# Oral examination: averaging the density of states of a quantum well

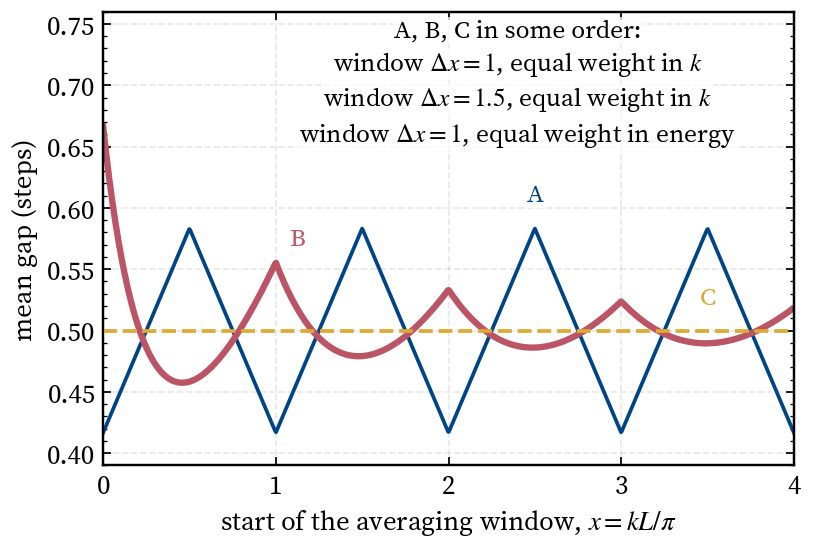

**Examiner:** What is being averaged here?

**Student:** The gap between two densities of states: bulk times the well width $L$, minus the staircase of the well. The model has infinitely high walls and a parabolic band. With $k$ the total wavevector at energy $E$ and $x = kL/\pi$, the bulk curve stands at $x$ steps and the staircase at $\lfloor x\rfloor$, the number of open subbands. The gap is therefore a sawtooth, climbing from 0 to 1 between integers and dropping to 0 at each subband edge. Each curve shows its mean over a window starting at $x$.

**Examiner:** Assign the three settings.

**Student:** C has $\Delta x = 1$ and equal weight in $k$. As that window slides, whatever it loses at the left it regains at the right, one full tooth later. A also repeats exactly, so its weight must be uniform in $k$ too, but its window is 1.5 teeth long. B loses height from peak to peak, so its weighting knows where on the axis it is. That is the energy average.

**Examiner:** Why is A made of straight lines?

**Student:** Its slope is the gap entering at the right minus the gap leaving at the left, divided by $\Delta x$. The two ends sit half a tooth apart, so the difference is always $+\tfrac12$ or $-\tfrac12$. The slope should be $\pm\tfrac13$, and the climb from $x=0$ to $x=0.5$ agrees.

**Examiner:** Now B. What does equal weight in energy do to the mean?

**Student:** It raises it. Since $E\propto x^2$, a slice $dx$ counts in proportion to $x$. The upper end of the window gets more weight, and the gap is larger there.

**Examiner:** Follow B from $x=0$ to $x=1$.

**Student:** It starts above the dashed line, but then it spends more than half of that stretch below it. So my second claim fails. A window starting at 0.5 ends at 1.5, with an edge in the middle. Its lower half holds the gaps from ½ to 1, its upper half those from 0 to ½. The extra weight now lands on the small gaps. Energy weighting favours the upper end of the window. Whether that raises the mean depends on where the edge falls inside it.

**Examiner:** And why do the swings shrink?

**Student:** Relative to its value at the window's centre $c = x+\tfrac12$, the weight is $1+(t-c)/c$ at position $t$. The tilt goes as $1/c$. For the peaks at $x=1$ and $x=3$ the centres are 1.5 and 3.5, so the heights above one half should be in the ratio $3.5/1.5\approx 2.3$. Reading the two peaks against the dashed line, I get a ratio a little over 2, which is consistent within my reading error.

**Examiner:** Would moving to higher $x$ help A as well?

**Student:** No, its last peak is as high as its first. Its error comes from the unmatched half tooth. Take the height of a peak above the dashed line and multiply by 1.5: that gives an excess area of about $\tfrac18$.

**Examiner:** Then I lengthen the window to 2.5. Better than C?

**Student:** Better than A, but not than C. The same $\tfrac18$ is spread over 2.5, so the mean still swings by $0.125/2.5 = 0.05$ either way. A window of exactly 2 would be flat. Length dilutes the error; a whole number of teeth removes it.

**Examiner:** A colleague's program averages the gap from one starting point and returns 0.50. Has it used the settings of C?

**Student:** I can't tell. A and B both cross the dashed line repeatedly, so either could return that value by luck of the starting point. I would move the start by a quarter of a tooth, then by another quarter, and run it again each time. Only a result that stays put shows that the window and the weight both match the sawtooth.